QUESTION

A lens of numerical aperture NA images an on-axis point at wavelength λ. Its circular pupil is blocked centrally out to a fraction ε of its radius, 0 < ε < 1. The open annulus has uniform amplitude and phase, and that amplitude does not change with ε. Intensities are in units of the focal peak of the unobscured pupil. Find:

(a) the intensity in the focal plane;
(b) the intensity along the axis, and from it the peak intensity and the focal depth;
(c) the range of the first dark ring's radius as ε goes from 0 to 1.

Evaluate the results for a model EUV lens with NA = 0.55, λ = 13.5 nm and an assumed ε = 0.2.

CONVENTIONS

Let r be the distance from the axis and z the distance from focus, both in image space, with refractive index 1. A plane wave at angle θ to the axis has pupil radius ρ = sin θ/NA, so the rim is at ρ = 1. Define

v = 2π NA r/λ,  u = 2π NA² z/λ,  sinc x = sin x/x with sinc 0 = 1.

The defocus phase (2π/λ) z cos θ is expanded to second order in sin θ. After the common factor exp(2πiz/λ) is dropped, it becomes −uρ²/2. The scalar field is then

U(v,u) = (1/π) ∫∫ exp(−ivρ cos φ − iuρ²/2) ρ dρ dφ,

taken over ε < ρ < 1 and 0 < φ < 2π. The intensity is I = |U|², and ε = 0 gives I(0,0) = 1.

Focal depth D means the full length of the connected interval around focus in which the axial intensity is at least a fraction q of its value at focus, with 0 < q < 1. The numerical case uses q = 0.8.

J₀ and J₁ are Bessel functions, with first positive zeros j₀ = 2.40 and j₁ = 3.83 respectively. On (0, j₁), J₁ is positive. Since J₀′ = −J₁, J₀ falls there, being positive before j₀ and negative after it.

SOLUTION 1: DIRECT INTEGRATION OVER THE PUPIL

The integral over φ gives 2πJ₀(vρ), hence

U(v,u) = 2 ∫ J₀(vρ) exp(−iuρ²/2) ρ dρ, from ρ = ε to 1.

(a) Set u = 0 and use d[xJ₁(x)]/dx = xJ₀(x):

U(v,0) = 2[J₁(v) − εJ₁(εv)]/v,

I(v,0) = [2J₁(v)/v − ε² · 2J₁(εv)/(εv)]².

(b) Set v = 0 and substitute t = ρ², so that 2ρ dρ = dt:

U(0,u) = ∫ exp(−iut/2) dt, from t = ε² to 1
= (1 − ε²) exp[−iu(1 + ε²)/4] sinc[u(1 − ε²)/4].

The phase factor has modulus 1, and u/4 = π NA² z/(2λ). Therefore

I(z) = (1 − ε²)² sinc²[π NA² (1 − ε²) z/(2λ)].

At z = 0 the peak is I₀ = (1 − ε²)². On (0, π), sinc² falls from 1 to 0, so it equals q at one point s there. Setting the argument equal to ±s gives the two ends of the interval:

D = 4sλ/[π NA² (1 − ε²)].

With D₀ the depth at ε = 0, this reads D = D₀/(1 − ε²) = D₀/√I₀. A gain in depth by a factor g costs a factor g² in peak intensity.

(c) Let h(x) = xJ₁(x). A dark ring requires h(v) = h(εv). Since h′ = xJ₀, h rises from 0 on [0, j₀] and falls back to 0 on [j₀, j₁]. Each level between 0 and the maximum is therefore met at one point a < j₀ and one point b > j₀ in this range. The pair is a zero of the field with v = b and ε = a/b. As the level rises, a grows from 0 to j₀ and b shrinks from j₁ to j₀, so ε increases continuously from 0 to 1. Each ε thus has one zero below j₁, and it moves inward from j₁ to j₀ as ε grows. With r = vλ/(2π NA), the first dark ring shrinks

from 0.610 λ/NA at ε → 0 to 0.383 λ/NA at ε → 1.

SOLUTION 2: CHORD MOMENTS AND PROPAGATION OUT OF FOCUS

(a) Slice a full disc of unit radius into strips perpendicular to x = ρ cos φ. A strip has length 2√(1 − x²), so the focal field of the disc is

A(v) = (2/π) ∫ √(1 − x²) cos(vx) dx, from −1 to 1.

Expand the cosine and use the moments

∫ x²ᵐ √(1 − x²) dx = π(2m)!/[2 · 4ᵐ m!(m+1)!].

The result is

A(v) = Σ (−1)ᵐ (v/2)²ᵐ/[m!(m+1)!], m = 0, 1, 2, …,

which is the power series of 2J₁(v)/v. A disc of radius ε has ε² times the area and its pattern is stretched by 1/ε, so it contributes ε²A(εv). Subtracting it from the full disc gives

U(v,0) = A(v) − ε²A(εv) = Σ (−1)ᵐ (1 − ε²ᵐ⁺²)(v/2)²ᵐ/[m!(m+1)!].

Its square is the intensity asked for in (a).

(b) Let ∇² be the transverse Laplacian in the scaled coordinate v. Acting on one plane-wave component, ∇² gives −ρ² and ∂/∂u gives −iρ²/2. The whole field therefore obeys

∂U/∂u = (i/2)∇²U.

The pupil is bounded, so the Taylor series in u converges for every u:

U(0,u) = Σ (iu/2)ⁿ/n! · [(∇²)ⁿU(v,0)] at v = 0.

Since ∇²v²ᵐ = 4m²v²ᵐ⁻², only the term v²ⁿ contributes at v = 0, with (∇²)ⁿv²ⁿ = 4ⁿ(n!)². The bracket equals (−1)ⁿ(1 − ε²ⁿ⁺²)/(n+1). With w = −iu/2,

U(0,u) = Σ wⁿ(1 − ε²ⁿ⁺²)/(n+1)! = [exp(w) − exp(ε²w)]/w.

Taking out exp[w(1 + ε²)/2] leaves 2 sinh[w(1 − ε²)/2]/w. Because w is imaginary, this equals (1 − ε²) sinc[u(1 − ε²)/4]. Squaring the modulus gives

I(z) = (1 − ε²)² sinc²[π NA² (1 − ε²) z/(2λ)].

The n = 0 term alone fixes the peak, (1 − ε²)². The distance z enters only through the product (1 − ε²)z, so the interval for a given q is stretched by 1/(1 − ε²) relative to the full pupil.

(c) Put h(x) = x²A(x)/2. Differentiating the series term by term gives h′(x) = xJ₀(x), so h rises up to j₀ and falls from j₀ to j₁, where it vanishes. Zeros of the field are zeros of G(v) = h(v) − h(εv). For 0 < v ≤ j₀, G is positive; at v = j₁ it is negative. At any zero in between, equal values of h require εv < j₀ < v, so J₀(εv) > 0 > J₀(v) and

dG/dv = v[J₀(v) − ε²J₀(εv)] < 0.

Every crossing is downward, hence there is one. Differentiating h(v) = h(εv) with respect to ε gives its motion:

dv/dε = εvJ₀(εv)/[J₀(v) − ε²J₀(εv)] < 0.

As ε → 0, h(εv) → 0 forces v → j₁. As ε → 1, the bounds εv < j₀ < v close on each other and force v → j₀. The first dark ring thus shrinks from j₁λ/(2π NA) to j₀λ/(2π NA), the two values found in Solution 1.

NUMERICAL CASE

For q = 0.8, s = 0.809.

Peak intensity: 1 without obscuration, 0.922 with it.
Focal depth: 46.0 nm without, 47.9 nm with, a factor of 1.04.
First dark ring: radius 15.0 nm without, 14.3 nm with, the latter being 0.583 λ/NA.

The obscured fraction ε is varied at fixed NA, λ and q, and the focal depth, the first dark ring's radius and the peak intensity are each plotted relative to their values without obscuration. As ε grows, the depth increases and the ring shrinks, but the peak intensity falls by a larger factor than the ring radius. At the model lens's ε = 0.2, marked by the vertical line, all three are still close to their unobscured values.

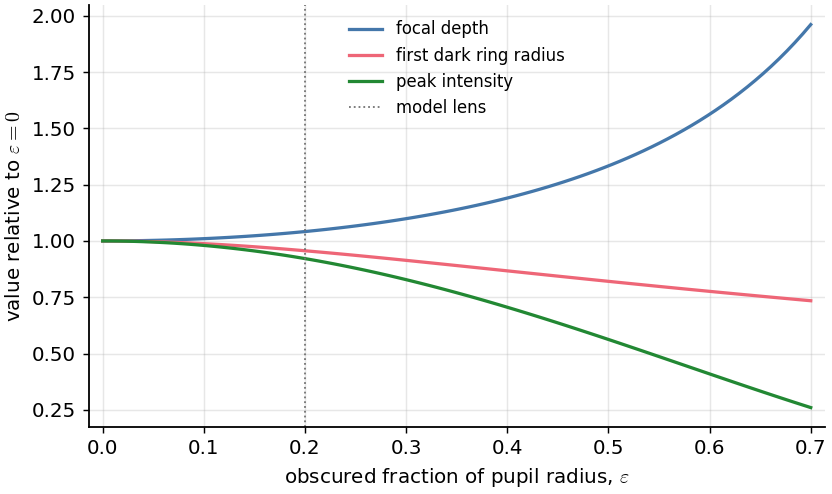

WHAT EACH ROUTE ASSUMES

Both routes assume a scalar, monochromatic field, a concentric circular obscuration, a uniform open pupil without aberrations, and the quadratic defocus phase. The last premise affects (b) but not (a) or (c). Between the inner and outer edges of the annulus, the unexpanded phase difference is larger than the quadratic one by the factor

2/[√(1 − ε²NA²) + √(1 − NA²)],

which is 1.09 for this lens. The depths in nanometres belong to the quadratic model.

The peak (1 − ε²)² also assumes that blocked light is lost. If the transmitted power were held fixed instead, the intensity would be divided by the open area fraction 1 − ε², and the peak would be 1 − ε².

Solution 1 needs the pupil integral at each defocus, the integral representation of J₀ and the derivative rule for xJ₁. It uses no wave equation.

Solution 2 needs the pupil integral in the focal plane, the moments of the chord length, and the paraxial wave equation to carry the field along the axis. It relies on the convergence of the power series in v and u, which the bounded pupil guarantees.